# Groove angle from preferential grain-boundary oxidation

**The statement under comment.** A flat polysilicon surface oxidises. Where a grain boundary meets the silicon–oxide interface, the interface recedes along the boundary at constant speed $v_b$. Elsewhere it recedes into the grains at constant normal speed $v_g<v_b$. A groove forms whose half-angle $q$, measured between the boundary plane and either groove face, obeys
$$\sin q=\frac{v_g}{v_b},$$
and until neighbouring grooves meet, its depth below the flat grain tops is
$$D=(v_b-v_g)\,t .$$

**1. On the coordinates.** The grains are columns, so the boundary is taken as a plane perpendicular to the original surface. In a cross-section, $x\ge 0$ is the distance from the boundary into one grain, and $y\ge 0$ is the depth below the original silicon surface. The interface at time $t$ is the curve $y=d(x,t)$, with $d(x,0)=0$. All depths refer to the silicon–oxide interface, not to the outer surface of the oxide.

**2. On "constant speed".** For a plane oxide of thickness $X$, the linear–parabolic law reads
$$\frac{dX}{dt}=\frac{B}{A+2X}.$$
In the thin-oxide limit $2X/A\to 0$ the right-hand side becomes the constant $B/A$. If a thickness $f$ of silicon is consumed per unit thickness of oxide, the silicon surface recedes at $v_g=fB/A$. This limit motivates the first premise: $v_g$ is independent of time and of the oxide thickness above the interface. The constancy of $v_b$ is a second, separate premise.

**3. On "normal speed".** The silicon is undoped, and $v_g$ is taken to be the same in all grains and for all face orientations. On a smooth face, the interface moves a distance $v_g\,dt$ along its normal in a time $dt$. At an edge the normal is undefined, so the rule needs a form that covers edges too. The form adopted is Huygens' construction: from every point already consumed, oxidation spreads into the grain over a distance $v_g\tau$ in a further time $\tau$. The boundary is a line of zero width in the cross-section, and its point at depth $s$ is consumed at time $s/v_b$.

**4. On the vertical speed of a sloping face.** Let a face be tilted from the horizontal by an angle $\beta$, so that $\tan\beta=|\partial d/\partial x|$. A normal displacement $v_g\,dt$ shifts the face vertically by $v_g\,dt/\cos\beta$. Hence
$$\frac{\partial d}{\partial t}=v_g\sqrt{1+\left(\frac{\partial d}{\partial x}\right)^2}.$$
The vertical speed of a sloping face is therefore larger than $v_g$. This is how a face can keep up with a groove tip that descends faster than the flat surface.

**5. On the sine.** Suppose the face next to the boundary is plane and keeps its inclination. Its angle to the vertical boundary is $q$, so its slope is $\partial d/\partial x=-\cot q$. Since it ends at the tip $(0,v_bt)$, its equation is
$$d=v_bt-x\cot q .$$
Inserting this into the equation of comment 4 gives
$$v_b=v_g\sqrt{1+\cot^2 q}=\frac{v_g}{\sin q},$$
which is the stated angle. Equivalently, the tip velocity $v_b$ points along the boundary, and its component normal to the face is $v_b\sin q$. That component must equal $v_g$. A tangent in place of the sine would result from setting the horizontal speed of the face equal to $v_g$, but the horizontal speed is $v_b\tan q=v_g/\cos q$.

**6. On why the face is plane.** Comment 5 assumed a plane face. Huygens' construction proves it. A point $P=(x,y)$ inside the grain is consumed at the earliest time at which oxidation can reach it. Every route to $P$ has a last departure, either from the original surface or from the boundary, followed by spreading through the grain at speed $v_g$. The quickest last leg is straight.

From the original surface, the shortest distance to $P$ is $y$, so the arrival time is
$$T_s=\frac{y}{v_g}.$$
From the boundary point at depth $s\ge 0$, the arrival time is
$$T_b(s)=\frac{s}{v_b}+\frac{\sqrt{x^2+(y-s)^2}}{v_g}.$$

**7. On the best departure point.** The first two derivatives are
$$T_b'(s)=\frac1{v_b}-\frac{y-s}{v_g\sqrt{x^2+(y-s)^2}},\qquad
T_b''(s)=\frac{x^2}{v_g\left[x^2+(y-s)^2\right]^{3/2}}.$$
For $x>0$ the second derivative is positive, so a stationary point is the global minimum. Setting $T_b'=0$ gives
$$\frac{y-s}{\sqrt{x^2+(y-s)^2}}=\frac{v_g}{v_b}.$$
Define $q$, with $0<q<\pi/2$, by $\sin q=v_g/v_b$. The condition then says that the last leg points below the horizontal by the angle $q$. Therefore
$$s_*=y-x\tan q,\qquad \sqrt{x^2+(y-s_*)^2}=\frac{x}{\cos q}.$$

**8. On the arrival time from the boundary.** Let $s_*\ge 0$, so that the departure point exists. With $v_g=v_b\sin q$,
$$T_b(s_*)=\frac{1}{v_b}\left[y-x\tan q+\frac{x}{\sin q\cos q}\right].$$
The two terms in $x$ combine through
$$\frac{1}{\sin q\cos q}-\frac{\sin q}{\cos q}=\frac{1-\sin^2 q}{\sin q\cos q}=\cot q,$$
so that
$$T_b(s_*)=\frac{y+x\cot q}{v_b}.$$
Setting this time equal to $t$ returns the line $y=v_bt-x\cot q$. The face is plane, and its angle to the boundary is the $q$ defined by the sine.

**9. On points with no such departure point.** If $y<x\tan q$, then $s_*<0$, and $T_b(s)$ increases for all $s\ge0$. Its least value is $T_b(0)=\sqrt{x^2+y^2}/v_g$, which exceeds $T_s=y/v_g$. Such points are consumed from the original surface.

One formula covers both cases. The inequality $T_s\le (y+x\cot q)/v_b$ is equivalent to
$$y\le \frac{x\cos q}{1-\sin q}.$$
This bound lies above $x\tan q$, because
$$\frac{\cos q}{1-\sin q}=\frac{1+\sin q}{\cos q}>\frac{\sin q}{\cos q}.$$
Points with $y<x\tan q$ thus satisfy the inequality, and for every point of the grain
$$T(x,y)=\min\left\{\frac{y}{v_g},\ \frac{y+x\cot q}{v_b}\right\}.$$
At $x=0$ this gives $y/v_b$, since $v_b>v_g$. The prescribed motion of the boundary is therefore not overtaken by oxidation of the grain.

**10. On the whole profile.** A point is consumed by time $t$ if at least one of the two times is no larger than $t$. The interface is thus the deeper of two lines:
$$d(x,t)=\max\left\{v_gt,\ v_bt-x\cot q\right\}.$$
The other side of the boundary is its mirror image. The profile consists of a flat top at depth $v_gt$ and a plane face that runs down to the tip at depth $v_bt$.

**11. On "depth".** The groove depth is measured from the flat top, which itself recedes. It is
$$D=v_bt-v_gt=(v_b-v_g)t .$$
Measured from the original surface, the tip lies at $v_bt$ instead.

**12. On the width.** The lip, where the face meets the flat top, lies at the distance $w$ from the boundary at which $v_bt-w\cot q=v_gt$. Hence $w=D\tan q$. With $\tan q=v_g/\sqrt{v_b^2-v_g^2}$,
$$w=v_gt\,\sqrt{\frac{v_b-v_g}{v_b+v_g}} .$$
Depth and width both grow in proportion to time, so the groove keeps its shape and its angle.

**13. On "until neighbouring grooves meet".** Let parallel boundaries be a distance $L$ apart. Each grain is then entered from two boundaries, and the earlier arrival counts. The flat top disappears when $2w=L$, that is, at
$$t_m=\frac{L\cot q}{2(v_b-v_g)} .$$
For $t>t_m$ the highest silicon is the ridge at $x=L/2$, at depth $v_bt-(L/2)\cot q$. The tip is at $v_bt$, so the depth from ridge to tip stays at
$$D_m=\frac{L}{2}\cot q .$$
The ridge now descends at $v_b$, as the tip does. The linear growth of $D$ ends at $t_m$, while the angle remains the same.

**14. On the condition $v_g<v_b$.** As $v_b$ approaches $v_g$ from above, $\sin q\to1$ and $D\to0$: the groove opens into the flat surface. For $v_b<v_g$ the equation for the sine has no real solution.

**15. Numerical illustration: undoped columnar polysilicon in thin wet oxidation.** The following values define a model film. The assumed speeds are $v_g=$ 0.02 nm/s for the grain faces and $v_b=$ 0.024 nm/s for the boundaries, and the assumed boundary spacing is $L=$ 100 nm. The oxidation lasts $t=$ 600 s. The results belong to this model.

The half-angle is
$$q=\arcsin\frac{v_g}{v_b}=56.4^\circ ,$$
and the full opening angle of the groove is twice that, 113°.

| Quantity | Formula | Value |
|---|---|---|
| Recession of the flat top | $v_gt$ | 12 nm |
| Recession of the tip | $v_bt$ | 14.4 nm |
| Groove depth | $D=(v_b-v_g)t$ | 2.40 nm |
| Groove half-width | $w=D\tan q$ | 3.62 nm |
| Time at which grooves meet | $t_m$ | 8290 s |

The oxidation time is shorter than $t_m$, so the linear depth formula applies.

The interface height $-d$, measured from the original silicon surface, is plotted across two neighbouring boundaries at $x=0$ and $x=L$, with $v_g=$ 0.02 nm/s, $v_b=$ 0.024 nm/s and $L=$ 100 nm held fixed. Between the two earlier times the grooves deepen and widen at the expense of the flat tops. At the latest time, after the grooves have met, only ridges remain between them, while the faces have kept their slope.

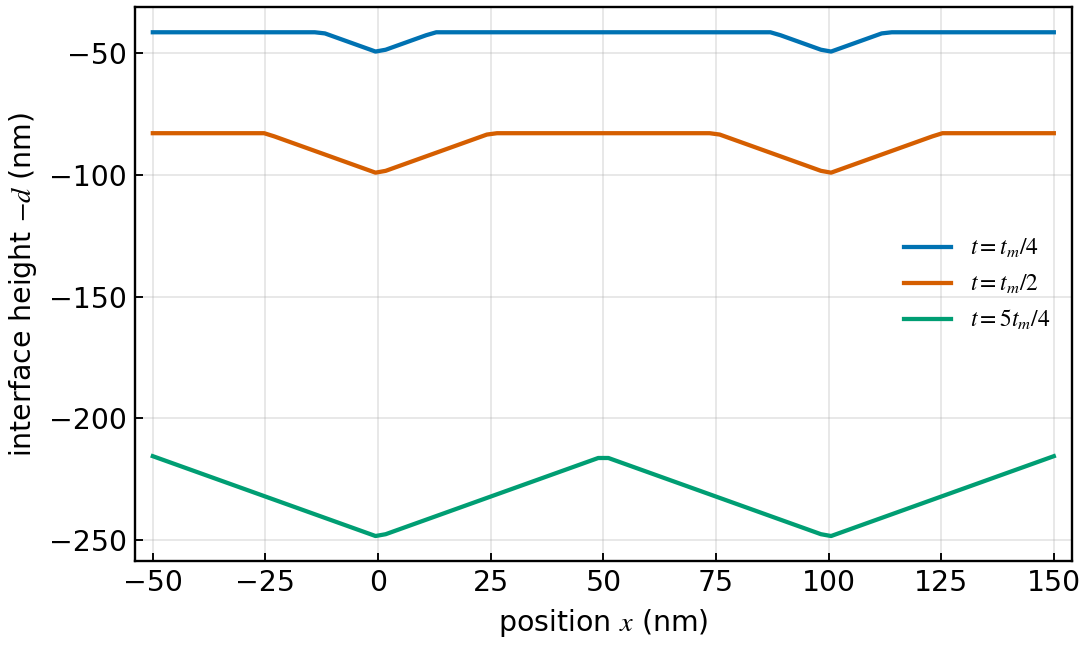

The point halfway along the groove face shows the two-leg route at work. It lies at $x=w/2=$ 1.81 nm and $y=v_bt-D/2=$ 13.2 nm. Oxidation first runs down the boundary to $s_*=$ 10.5 nm, which takes 436 s. It then crosses the grain in 164 s. The sum is 600 s, the oxidation time. The direct route from the original surface would take 660 s, so this point is reached first by way of the boundary.